Calibrating copper diffusivity in a tantalum barrier: correlation of prefactor and activation energy

Model and data

We model copper transport through a tantalum barrier by one diffusivity,

D = D₀ exp(−Ea x), x = 1/(kB T),

with D₀ and Ea assumed constant at all temperatures used here. The task is to infer both, with their errors, from N = 5 readings. The readings are made for this exercise, so the results belong to the model barrier.

T (K) | D (cm²/s) | x (eV⁻¹)
700 | 1.7 × 10⁻¹⁵ | 16.578
750 | 7.5 × 10⁻¹⁵ | 15.473
800 | 3.7 × 10⁻¹⁴ | 14.506
850 | 1.2 × 10⁻¹³ | 13.652
900 | 4.3 × 10⁻¹³ | 12.894

With D* = 1 cm²/s, define y = ln(D/D*) and a = ln(D₀/D*), so that y = a − Ea x. We take the temperatures as error-free. Each yᵢ has an independent error of zero mean and given standard deviation σ = 0.10, rounding included.

The fit

Let ⟨…⟩ denote the mean over the readings, and set

dᵢ = xᵢ − ⟨x⟩, S = Σdᵢ², b = a − Ea⟨x⟩.

Least squares minimises Q = Σ(yᵢ − b + Ea dᵢ)². Since Σdᵢ = 0, the conditions ∂Q/∂b = 0 and ∂Q/∂Ea = 0 decouple and give the estimates

b = ⟨y⟩, Ea = −Σdᵢyᵢ/S, a = b + Ea⟨x⟩.

Here ⟨x⟩ = 14.621 eV⁻¹, S = 8.489 eV⁻² and b = -31.137. Hence Ea = 1.504 eV, a = -9.16 and D₀ = 1.1 × 10⁻⁴ cm²/s. The minimum has Q/σ² = 2.7, against an expectation of N − 2 = 3.

How the errors carry through

Both b and Ea are linear in the yᵢ. For independent errors of equal variance, Cov(Σuᵢyᵢ, Σvᵢyᵢ) = σ²Σuᵢvᵢ. The weights are 1/N for b and −dᵢ/S for Ea, so

Var(b) = σ²/N,
Var(Ea) = σ²/S,
Cov(b, Ea) = −σ²Σdᵢ/(NS) = 0.

Using a = b + Ea⟨x⟩ and ⟨x²⟩ = ⟨x⟩² + S/N gives

Var(a) = σ²/N + σ²⟨x⟩²/S = σ²⟨x²⟩/S,
Cov(a, Ea) = σ²⟨x⟩/S.

The standard deviations are 0.034 eV for Ea and 0.50 for a, which corresponds to a factor of 1.7 in D₀. Dividing the covariance by both gives the correlation coefficient

ρ = ⟨x⟩/√⟨x²⟩ = 1/√(1 + r²),

where r = √(S/N)/⟨x⟩ is the relative spread of x. Thus ρ is fixed by the chosen temperatures and is independent of σ and of the readings. It is positive because an error δEa at fixed b pivots the line about (⟨x⟩, b) and shifts the intercept by ⟨x⟩δEa. For a narrowing window, ρ = 1 − r²/2 + O(r⁴) approaches 1. Our temperatures give r = 0.0891 and ρ = 0.9961.

What to pass to the simulator

The prediction at any x is y = b − Ea(x − ⟨x⟩). Its two terms are uncorrelated, so

Var(y) = σ²[1/N + (x − ⟨x⟩)²/S].

This is smallest at x = ⟨x⟩, that is at 794 K, where the standard deviation is 0.045. For an anneal at 650 K the fit predicts D = 2.3 × 10⁻¹⁶ cm²/s, with a standard deviation of 0.12 in y.

Treating a and Ea as independent would give Var(a) + x²Var(Ea), which is too large by 2σ²x⟨x⟩/S. The standard deviation for this anneal would become 0.79, or 6.6 times the correct value. An uncertainty study should therefore carry Cov(a, Ea) along, or vary the uncorrelated pair b and Ea.

The plot below shows the standard deviation of the predicted y against the anneal temperature, with and without the covariance, for our five temperatures and σ = 0.10. With the covariance it is smallest at 794 K and stays below the error of a single reading throughout the measured range from 700 to 900 K. Without it the minimum disappears, and the curve lies everywhere above 0.50, the standard deviation of a alone.

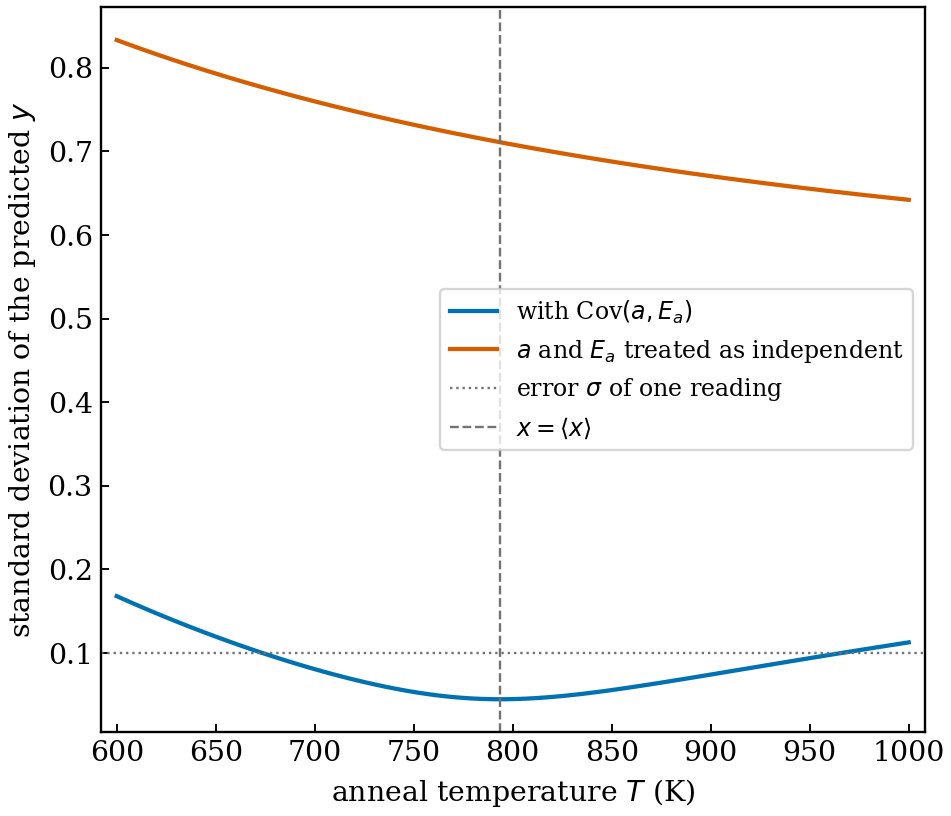

